Dear colleague,

The first estimate below for the centre temperature of your shaped-beam shot is **wrong**. It treats the beam power as a flux through the mask surface although the electron range exceeds the shot size, and in the model used here it overstates the temperature rise by a factor of 49.5.

## Premises

I represent the fused silica photomask by a homogeneous model glass filling the half-space $z>0$, with no absorber or resist film. Its thermal conductivity $K$, density $\rho$ and specific heat $c$ are constant, and its diffusivity is $\kappa=K/(\rho c)$. The field $\Theta$ is the rise above a uniform starting temperature, and $T(t)$ is its value at the centre of the shot on the surface. The surface exchanges no heat with its surroundings, and $\Theta$ vanishes far from the shot. With Fourier's law and a deposited power $Q$ per unit volume,

$$\rho c\,\frac{\partial\Theta}{\partial t}=K\nabla^2\Theta+Q. \tag{1}$$

The beam is switched on at time zero and covers the square $|x|,|y|<a/2$ with uniform current density $J$. I take all its energy to become heat. For an accelerating voltage $V$ the power per unit area is then $q=JV$, the total power is $P=qa^2$, and the dose after a time $t$ is $D=Jt$. I take the heat to be deposited uniformly down to the electron range $R$, without sideways scattering:

$$Q=g=\frac{q}{R}\quad\text{for } |x|,|y|<\frac a2,\ \ 0<z<R, \tag{2}$$

and $Q=0$ elsewhere.

Your shot has a side of 1 μm and an electron energy of 50 keV. At 20 A/cm² for 0.5 μs it delivers a power of 10 mW and a dose of 10 μC/cm². For the model glass I assume a conductivity of 1.4 W/(m K), a density of 2200 kg/m³ and a specific heat of 750 J/(kg K), which give a diffusivity of 0.848 mm²/s. I also assume a range of 20 μm at this energy. Every temperature below rests on these assumed values and is the model's.

Both the attempt and its repair use the one-dimensional heat kernel

$$G(x,s)=\frac{e^{-x^2/4\kappa s}}{\sqrt{4\pi\kappa s}},$$

where $s$ is the age of a parcel of heat. It obeys $\partial_sG=\kappa\,\partial_x^2G$, is positive, has unit integral over $x$, and shrinks to a delta function as $s\to0$. An energy $\varepsilon$ released at $(x',y',z')$ therefore produces, a time $s$ later,

$$\Theta=\frac{\varepsilon}{\rho c}\,G(x-x',s)\,G(y-y',s)\,\bigl[G(z-z',s)+G(z+z',s)\bigr]. \tag{3}$$

The second term in the bracket is an image source at $-z'$, which makes $\partial_z\Theta$ vanish at the surface. Since (1) is linear, the response to the beam is the sum of (3) over source points and ages.

## The wrong attempt

The attempt argues that the beam lands on the surface and can be entered as a boundary flux:

$$Q=0,\qquad -K\,\frac{\partial\Theta}{\partial z}\bigg|_{z=0}=q\ \text{ on the square},\ 0\text{ outside it}. \tag{W1}$$

This amounts to releasing all the heat at $z'=0$. At the surface the bracket in (3) becomes $2G(0,s)=1/\sqrt{\pi\kappa s}$. Each of the two integrations across the square gives the lateral factor

$$L(s)=\int_{-a/2}^{a/2}G(x',s)\,dx'=\operatorname{erf}\frac{a}{4\sqrt{\kappa s}}. \tag{4}$$

Summing over ages gives the surface-flux estimate of the centre rise,

$$T_{\rm s}(t)=\frac{q}{\rho c}\int_0^t\frac{L(s)^2}{\sqrt{\pi\kappa s}}\,ds. \tag{W2}$$

Put $p=4\sqrt{\kappa s}/a$, so that $ds=a^2p\,dp/(8\kappa)$, and call the upper limit $w=4\sqrt{\kappa t}/a$. Then

$$T_{\rm s}=\frac{qa}{2\sqrt\pi\,K}\,H,\qquad H=\int_0^w\operatorname{erf}^2(1/p)\,dp. \tag{W3}$$

For your shot $w$ is 2.61 and $H$ is 1.52, so the attempt arrives at a rise of **3050 K, which is wrong**.

The result has the dimension of a temperature, and the field behind it holds the full energy $Pt$, because the kernel is normalised. Neither a check of units nor a check of total energy can therefore reveal the slip.

## The symptom

The range supplies a ceiling that you can evaluate without solving (1). The product of kernels in (3) is positive, and its integral over all source points in the half-space is 1. The source (2) nowhere exceeds $g$. Replacing it by $g$ throughout the half-space cannot lower the temperature, so at every point

$$\Theta\le T_{\rm ad}=\frac{gt}{\rho c}=\frac{DV}{\rho cR}. \tag{5}$$

This adiabatic value is the rise that the irradiated column would reach if it kept all its heat. For your shot it is 152 K. The attempt, which allows heat to flow away, claims a rise 20.2 times as large as the rise with no heat flow at all. It thus contradicts the premises.

The same defect appears if you hold the dose fixed and shorten the shot. For $w\ll1$ the lateral factor tends to 1, and (W2) becomes

$$T_{\rm s}\simeq\frac{2q}{\rho c}\sqrt{\frac{t}{\pi\kappa}}=\frac{2DV}{\rho c\,\sqrt{\pi\kappa t}}. \tag{W4}$$

This grows without bound as $t^{-1/2}$, whereas the ceiling (5) at fixed dose does not depend on $t$.

## The faulty line

The fault is (W1); the lines after it follow correctly from it. It replaces a deposit of thickness $R$ by a sheet of zero thickness, and $R$ then drops out of the problem.

The factor $1/\sqrt{\pi\kappa s}$ in (W2) assigns to heat of age $s$ an effective depth $\sqrt{\pi\kappa s}$. Even for the oldest heat in your shot that depth is 1.15 μm, while the electrons have spread the heat over 20 μm at the moment of deposition. The attempt puts the right energy into too small a volume.

Two times measure how quickly conduction acts across the shot and along the range:

$$t_a=\frac{a^2}{16\kappa},\qquad t_R=\frac{R^2}{4\kappa},\qquad \frac{t_R}{t_a}=\left(\frac{2R}{a}\right)^2.$$

At age $t_a$ the argument of the error function in (4) has fallen to 1, and the centre is losing heat sideways. At age $t_R$ the diffusion length $2\sqrt{\kappa s}$ reaches $R$, and a sheet begins to resemble the true deposit. Here $t_a$ is 0.0737 μs and $t_R$ is 118 μs. For $R>a$ the ratio $t_R/t_a$ exceeds 4, so the sideways loss sets in before a sheet begins to resemble the deposit.

## The mended derivation

Keep the insulated surface and use the source (2). The lateral integrations still give $L(s)^2$. At $z=0$ the bracket in (3) is $2G(z',s)$, and it must now be integrated over the depth of the deposit:

$$\int_0^R2G(z',s)\,dz'=\operatorname{erf}\xi,\qquad \xi(s)=\frac{R}{2\sqrt{\kappa s}}. \tag{6}$$

The denominator contains 2 here and 4 in (4) because the column and its image extend a distance $R$ to either side of the surface, while the square extends $a/2$ to either side of the axis. Summing over ages gives the centre rise:

$$\boxed{\,T(t)=\frac{g}{\rho c}\int_0^t\operatorname{erf}^2\!\left(\frac{a}{4\sqrt{\kappa s}}\right)\operatorname{erf}\!\left(\frac{R}{2\sqrt{\kappa s}}\right)ds\,} \tag{7}$$

It holds for any $R/a$ and any time during the shot, given constant material parameters, an insulated half-space and the uniform source (2).

Each error function is below 1, so (7) respects the ceiling (5). For $t$ much shorter than both $t_a$ and $t_R$ the error functions tend to 1, and $T$ approaches $T_{\rm ad}$. If instead $R\to0$ at fixed $q$, $a$ and $t$, then $g\operatorname{erf}\xi\to q/\sqrt{\pi\kappa s}$, and (7) reduces to (W2). The attempt is thus the zero-range limit of the correct result.

With the same variable $p$ as before and $\beta=2R/a$,

$$T=\frac{qa}{4K\beta}\,M,\qquad M=\int_0^w p\,\operatorname{erf}^2(1/p)\,\operatorname{erf}(\beta/p)\,dp. \tag{8}$$

For your shot $\beta$ is 40 and $M$ is 1.38, which gives a centre rise of **61.6 K**. That is 0.407 of the ceiling. At the end of the shot $\xi$ is still 15.4, so the depth factor (6) stays within one part in a million of 1 throughout. The shortfall from the ceiling is therefore due to sideways conduction.

## The size of the error

Dividing (W3) by (8) gives

$$\frac{T_{\rm s}}{T}=\frac{4}{\sqrt\pi}\,\frac{R}{a}\,\frac{H}{M}. \tag{9}$$

In your setting the attempt is too high by a factor of **49.5**, or by 2990 K. As long as the depth factor stays close to 1, $M$ is independent of $R$, so $T$ varies as $1/R$ and the error factor is proportional to the assumed range. Halving the range to 10 μm gives a rise of 123 K and an error factor of 24.8.

The table keeps your dose and the original range, and changes the shot duration. The ceiling is 152 K in every row.

| Duration (μs) | $J$ (A/cm²) | Wrong $T_{\rm s}$ (K) | Mended $T$ (K) | $T_{\rm s}/T$ |
|---|---|---|---|---|
| 0.005 | 2000 | 5.25 × 10⁴ | 152 | 346 |
| 0.05 | 200 | 1.61 × 10⁴ | 144 | 112 |
| 0.5 | 20 | 3050 | 61.6 | 49.5 |
| 5 | 2 | 370 | 12.5 | 29.7 |
| 50 | 0.200 | 39.1 | 1.90 | 20.6 |

In the first row the mended rise has reached the ceiling to the figures shown. In the last row the wrong estimate lies below the ceiling and is still more than ten times too high, so passing the test (5) does not validate it.

The comparison with the ceiling (5) extends to the durations between the rows: the plot shows (W3) and (8) against $t$ at your dose of 10 μC/cm², with the side held at 1 μm and the range at 20 μm. The mended rise levels off at the ceiling for short shots and falls away once $t$ passes about $t_a$, when sideways conduction sets in. The wrong estimate climbs through the ceiling as the shot is shortened and lies far above the mended curve at every duration shown.

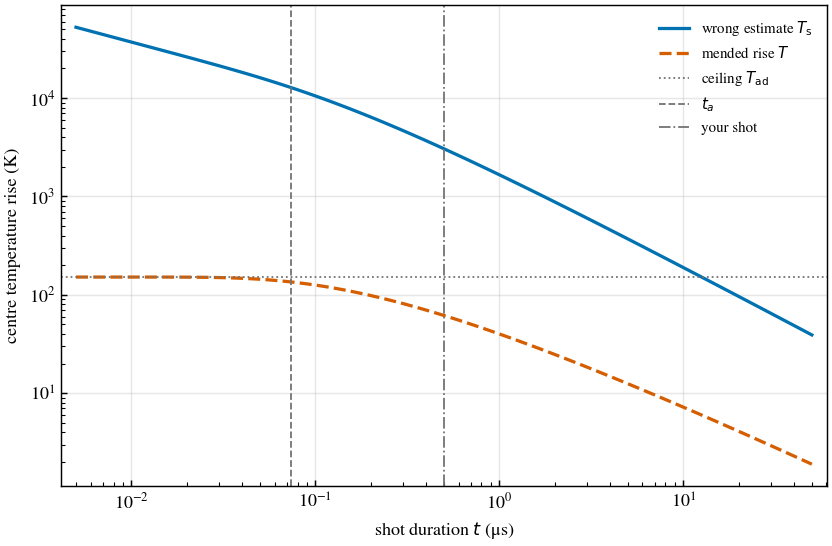

To see whether a longer shot could remove the error, divide the integrand of (W2) by that of (7), prefactors included. The quotient is

$$\phi(\xi)=\frac{2\xi}{\sqrt\pi\,\operatorname{erf}\xi}=\left[\int_0^1e^{-\xi^2u^2}\,du\right]^{-1}.$$

The second form shows that $\phi$ exceeds 1 and increases with $\xi$. The ratio $T_{\rm s}/T$ is the mean of $\phi$ over ages from 0 to $t$, weighted with the positive integrand of (7). Lengthening the shot adds ages with smaller $\phi$, so the ratio falls steadily with $t$, and its steady-state value is a lower bound for every duration.

That bound follows from integrating (3) over all ages: a steady point source at distance $d$ from the surface centre raises it by $1/(2\pi Kd)$ per unit power. Let $r$ be the distance from the beam axis, and cut the square into eight triangles, each equivalent to $0<\psi<\pi/4$, $r<a/(2\cos\psi)$. For the sheet,

$$T_{\rm s}(\infty)=\frac{q}{2\pi K}\,8\int_0^{\pi/4}\frac{a\,d\psi}{2\cos\psi}=\frac{2qa}{\pi K}\ln(1+\sqrt2).$$

For the column, the depth integral of $1/\sqrt{r^2+z^2}$ is $\operatorname{arsinh}(R/r)$. With angle brackets for the mean over the square,

$$T(\infty)=\frac{qa^2}{2\pi KR}\,\Lambda,\qquad \Lambda=\left\langle\operatorname{arsinh}\frac Rr\right\rangle.$$

Hence, for a shot of any duration,

$$\frac{T_{\rm s}}{T}>4\ln(1+\sqrt2)\,\frac{R}{a\Lambda}. \tag{10}$$

To evaluate $\Lambda$, note that $\operatorname{arsinh}(R/r)-\ln(2R/r)=\ln\bigl[\tfrac12\bigl(1+\sqrt{1+r^2/R^2}\bigr)\bigr]$ lies between 0 and $r^2/(4R^2)$. The means needed are $\langle r^2\rangle=a^2/6$ and

$$\left\langle\ln\frac ra\right\rangle=-\int_0^{\pi/4}\frac{\ln(2\cos\psi)+\tfrac12}{\cos^2\psi}\,d\psi=\frac\pi4-\frac32-\frac{\ln2}{2}.$$

They give

$$\Lambda=\ln\frac{2\sqrt2\,R}{a}+\frac32-\frac\pi4+\eta,\qquad 0<\eta<\frac{a^2}{24R^2}.$$

For your geometry $\Lambda$ is 4.75, and the bound (10) is 14.8. No choice of current density or dwell time brings the error factor below that value.

Finally, $\phi$ increases with $R$ at every age, so at fixed $q$, $a$ and $t$ the true rise falls with increasing range while $T_{\rm s}$ stays the same. At $R=a$, numerical integration gives 1.79 for $\Lambda$ and 1.97 for the bound (10). Whenever the range exceeds the shot size, the surface-flux estimate in this model is therefore too high by a factor of nearly two or more, whatever the duration of the shot.